# Drift voltage of a p-i-n diode limited by radiative recombination with photon recycling

A forward-biased p-i-n diode fills its intrinsic layer with an electron-hole plasma, and the plasma sets the resistance of that layer. If the pairs recombine radiatively and a fraction $P$ of the emitted photons is reabsorbed in the layer, the drift voltage at current density $J$ is

$$V_m=\frac{W^{3/2}}{\mu_n+\mu_p}\sqrt{\frac{J\,B\,(1-P)}{q}} .$$

At fixed $J$, recycling therefore multiplies $V_m$ by $\sqrt{1-P}$. The derivation uses current continuity, the two transport equations and a count of photons.

## Conventions and premises

The intrinsic layer occupies $0<x<W$, with the p contact at $x=0$ and the n contact at $x=W$. Current, field $E$ and the coordinate $x$ are positive from p to n. The elementary charge is $q>0$, and $V_T=k_BT/q$. All current densities are electrical, so $J_n$ and $J_p$ include the sign of the carrier charge.

1. **Steady state in one dimension.** The total current density $J=J_n+J_p$ is the same at every $x$.
2. **Neutral high-level plasma.** The layer has no net ionised impurity charge, and $n=p$, far above the intrinsic density $n_i$.
3. **Nearly uniform plasma.** We write $n(x)=N[1+\delta(x)]$, where $N$ is the mean density, so $\delta$ has zero mean, and $|\delta|\ll1$.
4. **Radiative recombination.** Photons are emitted at the rate $Bn^2$ per volume. Here $B$ is the coefficient for emission before any reabsorption.
5. **Recycling.** A fraction $P<1$ of the photons emitted is reabsorbed in the layer, each creating one new pair. The pairs return at the local rate $PBn^2$, and $P$ does not depend on $n$. Photons that escape or are absorbed elsewhere belong to the fraction $1-P$.
6. **Ideal injection.** No electrons leave through the p contact and no holes through the n contact: $J_n(0)=0$ and $J_p(W)=0$.
7. **Transport.** The mobilities $\mu_n$ and $\mu_p$ are constant, and Boltzmann statistics give $D_n=\mu_nV_T$ and $D_p=\mu_pV_T$.

The **drift voltage** $V_m$ means the ohmic part of the voltage across the plasma,

$$V_m=\int_0^W\frac{J}{\sigma(x)}\,dx,\qquad \sigma=q(\mu_n+\mu_p)\,n .$$

The voltage due to density gradients is kept separate and is derived in step 5.

## Step 1: net recombination

Emission removes pairs at the rate $Bn^2$, and reabsorption returns them at the rate $PBn^2$. The net rate is

$$U=Bn^2-PBn^2=(1-P)Bn^2 .$$

Counting photon generations gives the same factor. One injected pair emits a photon. With probability $P$ this photon creates a second pair, which emits again, and so on. The expected number of emissions per injected pair is

$$1+P+P^2+\dots=\frac{1}{1-P}.$$

Emission is thus $1/(1-P)$ times as frequent as injection. Equivalently, injection has to replace a fraction $1-P$ of the emission events.

If a coefficient has already been reduced for reabsorption, it equals $B(1-P)$. It then replaces that whole product, and the factor $1-P$ must not be applied again.

## Step 2: plasma density from the current

Electron continuity in steady state reads

$$\frac{1}{q}\frac{dJ_n}{dx}=U .$$

Integrate from $0$ to $W$. Premise 6 gives $J_n(0)=0$ and $J_n(W)=J$, so

$$J=q\int_0^W U\,dx=q(1-P)B\int_0^W n^2\,dx .$$

At leading order $n=N$, and therefore

$$J=qB(1-P)N^2W,\qquad N=\sqrt{\frac{J}{qB(1-P)W}} .$$

Recycling raises the density at fixed current by the factor $1/\sqrt{1-P}$.

## Step 3: drift voltage from the density

With $n=N$, the conductivity is $q(\mu_n+\mu_p)N$ throughout the layer. The definition of $V_m$ gives

$$V_m=\frac{JW}{q(\mu_n+\mu_p)N}.$$

Insert $N$ from step 2:

$$V_m=\frac{JW}{q(\mu_n+\mu_p)}\sqrt{\frac{qB(1-P)W}{J}} .$$

Collect the powers. The current contributes $J\cdot J^{-1/2}=J^{1/2}$, the width $W\cdot W^{1/2}=W^{3/2}$, and the charge $q^{-1}\cdot q^{1/2}=q^{-1/2}$. Hence

$$\boxed{V_m=\frac{W^{3/2}}{\mu_n+\mu_p}\sqrt{\frac{JB(1-P)}{q}}}$$

and, at the same $J$, $W$, $B$ and mobilities,

$$\frac{V_m(P)}{V_m(0)}=\sqrt{1-P}.$$

The square root can also be read from the lifetime. Define $\tau=N/U=1/[B(1-P)N]$. Step 2 becomes $J=qNW/\tau$, and step 3 becomes

$$V_m=\frac{W^2}{(\mu_n+\mu_p)\,\tau}.$$

At fixed density, recycling would lengthen $\tau$ by $1/(1-P)$. At fixed current, the density rises by $1/\sqrt{1-P}$, which shortens $\tau$ by the same factor. The net gain in lifetime is $1/\sqrt{1-P}$, and $V_m$ falls accordingly.

## Step 4: how uniform the plasma must be

A perfectly uniform density and field would make $J_n$ constant. Continuity requires $J_n$ to grow from $0$ to $J$, so a small density gradient must be present. The transport equations fix its size:

$$J_n=q\mu_n nE+q\mu_nV_T\frac{dn}{dx},\qquad
J_p=q\mu_p nE-q\mu_pV_T\frac{dn}{dx}.$$

Divide each by its mobility and subtract. The field drops out:

$$\frac{dn}{dx}=\frac{1}{2qV_T}\left(\frac{J_n}{\mu_n}-\frac{J_p}{\mu_p}\right).$$

Since $U\ge0$, $J_n$ rises monotonically from $0$ to $J$, and both $J_n$ and $J_p=J-J_n$ lie between $0$ and $J$. With $\mu_{\min}$ the smaller mobility, the bracket is at most $J/\mu_{\min}$ in magnitude. The continuous function $n(x)$ equals its mean $N$ at some point of the layer, so its distance from $N$ is at most $W$ times the largest slope:

$$|\delta|\le\eta,\qquad \eta=\frac{JW}{2qV_T\mu_{\min}N}=\frac{V_m}{2V_T}\,\frac{\mu_n+\mu_p}{\mu_{\min}} .$$

Premise 3 is satisfied when $\eta\ll1$.

The effect of $\delta$ on $V_m$ is of second order. Let $\langle\cdot\rangle$ denote the average over the layer. Because $\langle\delta\rangle=0$,

$$\left\langle\frac{1}{1+\delta}\right\rangle\simeq1+\langle\delta^2\rangle,\qquad
\langle(1+\delta)^2\rangle=1+\langle\delta^2\rangle .$$

The first average multiplies the resistance at given $N$. The second enters the recombination balance and lowers $N$ by the factor $1-\tfrac12\langle\delta^2\rangle$. Together they multiply the boxed result by

$$1+\tfrac32\langle\delta^2\rangle\le1+\tfrac32\eta^2$$

to second order in $\delta$.

## Step 5: the gradient voltage

Add the two transport equations and solve for the field:

$$E=\frac{J}{q(\mu_n+\mu_p)n}-V_T\,\frac{\mu_n-\mu_p}{\mu_n+\mu_p}\,\frac{1}{n}\frac{dn}{dx}.$$

The integral of the first term is $V_m$. The integral of the second is the Dember voltage $V_D$. Although $\delta$ is small, $V_D$ is of the same order in the current as $V_m$.

To evaluate it, use $U$ at leading order, which is uniform. Then $J_n=Jx/W$ and $J_p=J(1-x/W)$. Integrating the slope from step 4 gives

$$n(W)-n(0)=\frac{JW}{4qV_T}\left(\frac1{\mu_n}-\frac1{\mu_p}\right)
=-\frac{JW}{4qV_T}\,\frac{\mu_n-\mu_p}{\mu_n\mu_p}.$$

At this order $\int (dn/dx)\,dx/n=[n(W)-n(0)]/N$, so

$$V_D=V_m\,\frac{(\mu_n-\mu_p)^2}{4\mu_n\mu_p}.$$

The electrostatic potential drop across the plasma is the sum

$$V_{\rm el}=V_m+V_D=V_m\,\frac{(\mu_n+\mu_p)^2}{4\mu_n\mu_p}.$$

It equals $V_m$ for equal mobilities and exceeds it otherwise. Both parts carry the factor $\sqrt{1-P}$ at leading order.

The same field tests neutrality. Adding the transport equations after dividing each by its mobility gives, at leading order,

$$E=\frac{J}{2qN}\left[\frac{x}{W\mu_n}+\frac{1-x/W}{\mu_p}\right].$$

Gauss's law, $\varepsilon_r\varepsilon_0\,dE/dx=q(p-n)$, then yields the relative charge imbalance

$$\frac{|p-n|}{N}=\frac{\varepsilon_r\varepsilon_0J}{2q^2N^2W}\left|\frac1{\mu_n}-\frac1{\mu_p}\right| .$$

## Step 6: the quasi-Fermi separation moves the other way

Boltzmann statistics relate the density to the separation $\Delta F$ of the quasi-Fermi levels by $np=n_i^2e^{\Delta F/k_BT}$. With $n=p=N$,

$$\Delta F=k_BT\ln\frac{N^2}{n_i^2}.$$

At fixed $J$, recycling multiplies $N^2$ by $1/(1-P)$. The separation therefore rises by

$$\Delta F(P)-\Delta F(0)=k_BT\ln\frac{1}{1-P}.$$

The factor $\sqrt{1-P}$ thus describes the drift voltage and must not be applied to the whole diode voltage.

## Numerical illustration: an InP p-i-n diode

Take an InP diode with an intrinsic layer of 4 µm at 300 K, carrying 10 A/cm², with $P=$ 0.8. The static dielectric constant is 12.34 (compiled value, Rakita 2019). Three parameters are assumed for the model: $B=$ 10⁻¹⁰ cm³/s, $\mu_n=$ 5000 cm²/(V s) and $\mu_p=$ 200 cm²/(V s). The voltages below are therefore results of this model diode.

**Density.** Step 2 gives $N=$ 8.83 × 10¹⁶ cm⁻³. The corresponding lifetime is $\tau=$ 566 ns.

**Drift voltage.** The boxed formula gives

| Case | $V_m$ (mV) |
|---|---|
| Without recycling, $P=0$ | 0.122 |
| With recycling | 0.0544 |

The ratio of the two values is $\sqrt{1-P}=$ 0.447.

The drift voltage falls slowly at small $P$ and ever more steeply as $P$ approaches 1, so the same increase in recycling has more effect when $P$ is already high. The curve shows the boxed formula against $P$, with $J=$ 10 A/cm², $W=$ 4 µm and the assumed $B$ and mobilities held fixed; the vertical line marks the model diode's $P=$ 0.8.

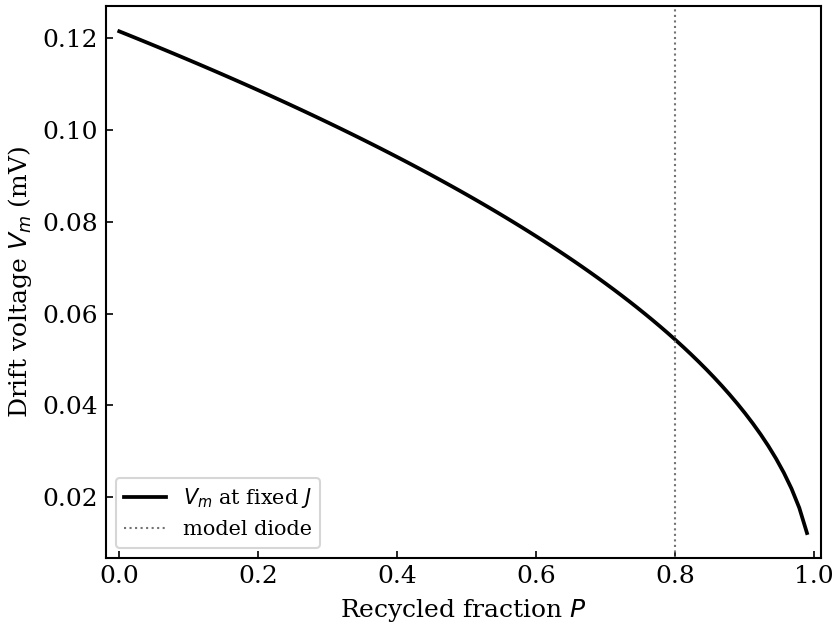

**Uniformity.** The bound of step 4 is $\eta=$ 0.0273 with recycling, so the second-order correction to $V_m$ is at most a fraction 0.00112 of it. Without recycling the density is lower, and the bound is $\eta=$ 0.0611.

**Neutrality.** The relative charge imbalance is 3.27 × 10⁻⁷, which supports $n=p$ inside the layer.

**Gradient voltage.** The assumed mobilities are unequal, and step 5 gives $V_D=$ 0.313 mV. The electrostatic drop is $V_{\rm el}=$ 0.367 mV, or 6.76 times $V_m$.

**Quasi-Fermi separation.** Recycling raises $\Delta F$ by 41.6 meV, while it lowers $V_m$ by 0.0672 mV. In this model diode the rise in $\Delta F/q$ is larger than the fall in drift voltage.

With recycling, the drift voltage of the model diode is $V_m=$ 0.0544 mV.